# Edge and corner penalty from image sources

A heater on a chip spreads its heat into the die below. A side wall that passes no heat blocks part of this spreading, and the heater runs hotter. The six problems below derive the extra temperature and apply it to a heater near the edge of a sapphire chip.

**Premises and conventions.** The die fills $z>0$ and its top face is $z=0$. Conduction is steady, and the conductivity $k$ is a scalar that depends neither on position nor on temperature. The top face is adiabatic outside the heater, and the side walls are vertical and adiabatic. "Thick die" means that the base and all walls not named in a problem are taken to infinity. The symbol $\theta$ is the temperature rise above the temperature far from the heater, so $\theta\to0$ at infinity. Inside the die $\nabla^2\theta=0$, and the heat flux is $-k\nabla\theta$. "Interior" describes a heater on the top face with every side wall at infinity.

## Problem 1: A point source far from every edge

A point source on the top face releases the power $Q$ into the die. Find $\theta$ at distance $r$ from it.

**Solution.** The die is a half-space, and the source has no preferred horizontal direction. Try a field that depends on $r$ alone. The solution of $\nabla^2\theta=0$ that depends on $r$ alone and vanishes at infinity is $\theta=C/r$. Its gradient is radial, so on the top face it has no component along $z$, and the adiabatic condition holds there.

The power $Q$ crosses each half-sphere around the source. The half-sphere has area $2\pi r^2$, so

$$Q=-k\,\frac{d\theta}{dr}\,2\pi r^2=2\pi kC .$$

This fixes $C$ and gives the interior field

$$\theta_1(r)=\frac{Q}{2\pi k r}.$$

## Problem 2: One straight edge

The die now ends at an adiabatic wall $x=0$ and fills $x>0$, $z>0$. The point source sits on the top face at $(d,0,0)$.

(a) Find the field. (b) Find the extra temperature at the source caused by the wall. (c) Find the field when the source sits exactly on the edge.

**Solution.** (a) Remove the wall, let the material continue to $x<0$, and place a second source of the same power $Q$ at the mirror point $(-d,0,0)$. The sum of the two interior fields is

$$\theta=\frac{Q}{2\pi k}\left(\frac1{r_+}+\frac1{r_-}\right),\qquad r_\pm=\sqrt{(x\mp d)^2+y^2+z^2}.$$

This sum meets every condition inside the real die:

- Each term satisfies Laplace's equation away from its own source, and the image lies outside the die.
- Both sources lie in the plane $z=0$, so the top face stays adiabatic.
- The sum is even in $x$, so $\partial\theta/\partial x=0$ at $x=0$, and the wall is adiabatic.
- Near the real source the image term is smooth, so the power released there is still $Q$.

No second solution exists. The difference of two solutions has no source, so reflecting it evenly in the wall and in the top face gives a function that is harmonic in all space and vanishes at infinity. By Liouville's theorem it is zero.

(b) The first term is the field the source would have without the wall. The second term is the effect of the wall. The image lies at distance $2d$ from the source, so the extra temperature there is

$$\Delta\theta_{\rm edge}=\frac{Q}{2\pi k\,(2d)}=\frac{Q}{4\pi k d}.$$

The sign is positive because the image of an adiabatic wall is a source of heat.

On the wall itself $r_+=r_-$. Each point of the wall is therefore twice as warm, relative to the far temperature, as the same point would be in a die without the wall.

(c) For $d\to0$ at fixed $r$, source and image merge, and

$$\theta=\frac{Q}{\pi k r}=2\theta_1(r).$$

The power balance confirms this. Around a source on the edge, the die contains a quarter of a sphere, with area $\pi r^2$. The flux at its surface is $Q/(\pi r^2)$, and the product is $Q$.

The limits in (b) and (c) answer different questions. Part (b) gives the extra temperature at the source, which grows as $1/d$. Part (c) gives the field at a fixed distance $r$, which reaches twice the interior value.

## Problem 3: A right-angled corner

A second adiabatic wall stands at $y=0$, and the die fills $x>0$, $y>0$, $z>0$. The source sits on the top face at distance $d_1$ from the first wall and $d_2$ from the second. Find the extra temperature at the source and the field of a source exactly at the corner.

**Solution.** Reflection in the wall $x=0$ gives an image at $(-d_1,d_2,0)$. Reflection in the wall $y=0$ gives one at $(d_1,-d_2,0)$. With these two alone, neither wall is adiabatic, because each image lacks a partner across the other wall. A third image at $(-d_1,-d_2,0)$ supplies both partners. The set of four equal sources is then even in $x$ and even in $y$, so both walls are adiabatic.

The three images lie at distances $2d_1$, $2d_2$ and $2\sqrt{d_1^2+d_2^2}$ from the real source. Their fields add to

$$\Delta\theta_{\rm corner}=\frac{Q}{4\pi k}\left(\frac1{d_1}+\frac1{d_2}+\frac1{\sqrt{d_1^2+d_2^2}}\right).$$

The first two terms are the penalties of the two edges taken separately. The third term belongs to the corner. For $d_1=d_2=d$,

$$\Delta\theta_{\rm corner}=\left(2+\frac1{\sqrt2}\right)\frac{Q}{4\pi k d}.$$

When the source moves into the corner, all four sources merge:

$$\theta=\frac{4Q}{2\pi k r}=\frac{2Q}{\pi k r}=4\theta_1(r).$$

Here the die contains one eighth of a sphere, with area $\pi r^2/2$. The flux $2Q/(\pi r^2)$ through this area again carries $Q$.

## Problem 4: A heater of finite size near an edge

A point source has an infinite temperature at its own position, so a percentage penalty needs a heater of finite size. Let the heater be a disc of radius $a$ with uniform flux $q=Q/(\pi a^2)$. Its centre lies at distance $d\ge a$ from one edge. Find the temperature rise at the centre, and bound the error made by treating the image as a point.

**Solution.** *The heater's own field.* Divide the disc into rings of radius $s$ and width $ds$. Each ring releases $2\pi s q\,ds$ at distance $s$ from the centre. Problem 1 gives

$$\theta_0=\int_0^a\frac{2\pi s q}{2\pi k s}\,ds=\frac{qa}{k}=\frac{Q}{\pi k a}.$$

*The image field.* The image is a disc of the same radius and power, with its centre at distance $R=2d$. Its field at the heater centre is $Q/(2\pi k)$ times the average of $1/\sqrt{R^2+s^2-2Rs\cos\varphi}$ over the image disc, where $s$ and $\varphi$ are polar coordinates about the image centre. With $t=s/R<1$,

$$\frac{1}{\sqrt{1+t^2-2t\cos\varphi}}=(1-te^{i\varphi})^{-1/2}(1-te^{-i\varphi})^{-1/2}.$$

Each factor is a binomial series,

$$(1-w)^{-1/2}=\sum_{m=0}^\infty b_m w^m,\qquad b_m=2^{-2m}\binom{2m}{m}.$$

Averaging the product over $\varphi$ removes all terms with unequal powers and leaves $\sum_m b_m^2t^{2m}$. The average of $s^{2m}$ over the disc is $a^{2m}/(m+1)$. Therefore

$$\Delta\theta=\frac{Q}{4\pi k d}\,S(u),\qquad S(u)=\sum_{m=0}^\infty\frac{b_m^2}{m+1}\,u^{2m}=1+\frac{u^2}{8}+\dots,\qquad u=\frac{a}{R}=\frac{a}{2d}.$$

*The bound.* All terms are positive, so the point formula lies below the result for the disc. The ratio $b_{m+1}/b_m=(2m+1)/(2m+2)$ is less than 1, so the coefficients fall with $m$, and for $m\ge1$ none exceeds $1/8$. Summing the geometric series gives

$$0< S(u)-1\le\frac{u^2}{8(1-u^2)} .$$

For $d\ge a$ we have $u\le1/2$, and the right-hand side is at most 4.2 percent. The simple formula $Q/(4\pi k d)$ thus serves even a disc that touches the edge, with a relative correction within this bound.

*The relative penalty.* Dividing by $\theta_0$ gives

$$\frac{\Delta\theta}{\theta_0}=\frac{a}{4d}\,S(u).$$

Power and conductivity have cancelled. The percentage penalty at the centre depends on geometry alone.

The series used no property of the edge except the distance $R$ between the disc centre and the point considered. It therefore holds for each corner image too, with $u=a/R$ for that image. It also gives the field of a single disc at any top-face point outside it: $\theta=\theta_1(R)\,S(a/R)$.

## Problem 5: How hot can a heater at the edge become?

A heater has area $A$, uniform flux $q$ and any shape. Put $\rho=\sqrt{A/\pi}$, the radius of a disc of equal area. Find the largest temperature rise it can produce in the interior, at an edge and at a right-angled corner.

**Solution.** *Interior.* At a point $P$ of the top face,

$$\theta(P)=\frac{q}{2\pi k}\int_{\rm heater}\frac{dA'}{|P-\mathbf r'|}.$$

Compare the heater with a disc of the same area $A$ centred on $P$. The part of the heater outside the disc has the same area as the part of the disc outside the heater. The first part lies at distances of at least $\rho$ from $P$, and the second at distances of at most $\rho$. Replacing the first by the second cannot lower the integral. The disc gives $q\rho/k$ at its centre by Problem 4, so

$$\theta\le\frac{q\rho}{k}\qquad\text{(interior)}.$$

A point below the top face is farther from each heater element than the top-face point directly above it, so the bound holds throughout the die.

*Edge.* The heater and its mirror image form a heater of twice the area with the same flux $q$ on an unbounded top face. The equal-area radius becomes $\sqrt2\,\rho$, and

$$\theta\le\sqrt2\,\frac{q\rho}{k}\qquad\text{(edge)}.$$

A half-disc of radius $\sqrt2\,\rho$ with its straight side on the edge reaches this value at the midpoint of that side, because heater and image together form a full disc.

*Corner.* The heater and its three images have four times the area of the heater, so the radius becomes $2\rho$:

$$\theta\le2\,\frac{q\rho}{k}\qquad\text{(corner)}.$$

A quarter-disc of radius $2\rho$ with its tip in the corner reaches this value at the tip.

These factors, $\sqrt2$ and two, stand beside the factors two and four of the point source. The point-source factors compare fields at the same distance $r$ from the source. The factors found here compare the highest temperatures of heaters with equal area and equal power. Merging with the images doubles or quadruples the power, but it also enlarges the disc over which that power is spread.

## Problem 6: An edge-placed heater on a sapphire chip

A disc heater of radius 10 µm on a sapphire chip releases 20 mW with uniform flux. Its centre lies 25 µm from a straight edge. The temperature far from the heater is 300 K. Treat the chip as a thick die with the premises stated at the start, and use the compiled lattice conductivity of corundum at this temperature, $k=$ 30 W/(m K) (Toher 2017), as the scalar $k$.

(a) Find the rise at the heater centre and the edge penalty. (b) Find the penalty if a second edge, at right angles to the first, lies at the same distance. (c) Find the edge distance at which the penalty is 1 K. (d) Compare heaters of the same area and power that are placed flush with an edge or a corner, and find the rise at a sensor 200 µm away.

**Solution.** (a) Without the edge, the centre rises by

$$\theta_0=\frac{Q}{\pi k a}=$$ 21.2 K.

The edge adds

$$\Delta\theta_{\rm edge}=\frac{Q}{4\pi k d}=$$ 2.12 K.

The ratio of the second value to the first is 0.100. The bound of Problem 4 shows that the finite size of the heater raises this penalty by at most 0.52 percent. The centre rise with the edge present is 23.3 K.

(b) With $d_1=d_2=d$, the three images add

$$\left(2+\frac1{\sqrt2}\right)\frac{Q}{4\pi k d}=$$ 5.74 K.

The nearest images have the same $u$ as in (a) and the third has a smaller one, so the same percentage bounds the finite-size correction.

(c) Solving the edge formula for the distance gives

$$d=\frac{Q}{4\pi k\,\Delta\theta}=$$ 53.1 µm.

At this distance the finite size of the disc adds at most 0.11 percent to the penalty.

A second edge at the same distance moves the crossing with the chosen penalty of 1 K from 53.1 µm out to 144 µm, and both penalties fall as $1/d$. The curves show the point-image formulas of (a) and (b) against the edge distance $d$, with $Q=$ 20 mW and $k=$ 30 W/(m K) held fixed.

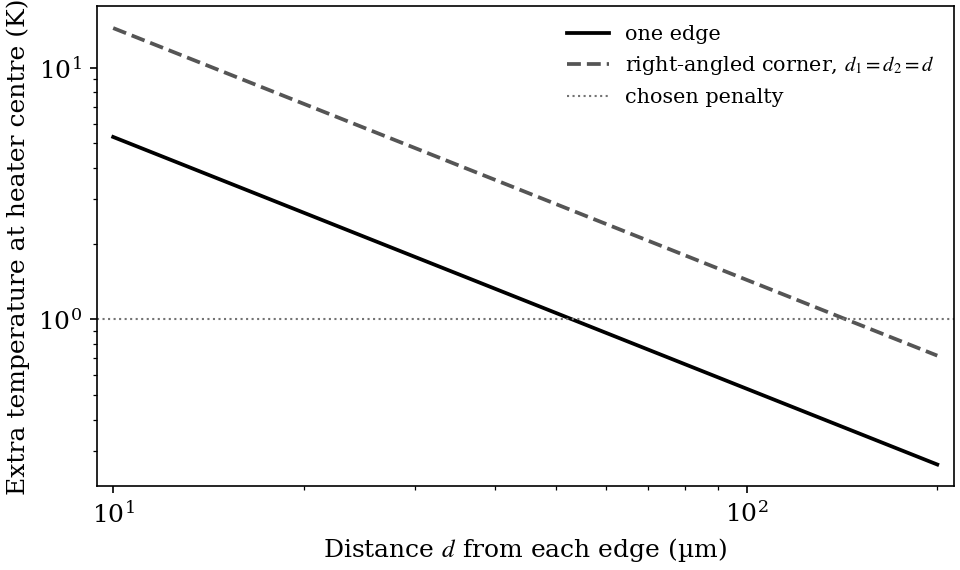

(d) Reshape the heater at constant area into a half-disc of radius $\sqrt2\,a$ at the edge, or a quarter-disc of radius $2a$ at the corner. Problem 5 gives the highest rise. The sensor lies on the top face at distance $r$ from the disc centre, from the midpoint of the straight side, or from the corner tip. Its rise follows from the point-source fields of Problems 1 to 3.

| Heater position | Highest rise (K) | Rise at the sensor (K) |
|---|---|---|
| Interior, full disc | 21.2 | 0.531 |
| Flush with an edge, half-disc | 30.0 | 1.06 |
| Flush with a corner, quarter-disc | 42.4 | 2.12 |

In each row, heater and images together form a full disc, so the series of Problem 4 applies to the sensor as well. The largest of these discs has radius $2a$, and its finite size raises the sensor value by at most 0.13 percent.

The heater itself pays a factor $\sqrt2$ at the edge and two at the corner, while the distant sensor sees factors of two and four. Setting the heater back from the edge by the distance in (c) reduces the penalty at its centre to the chosen 1 K, apart from the finite-size correction given there.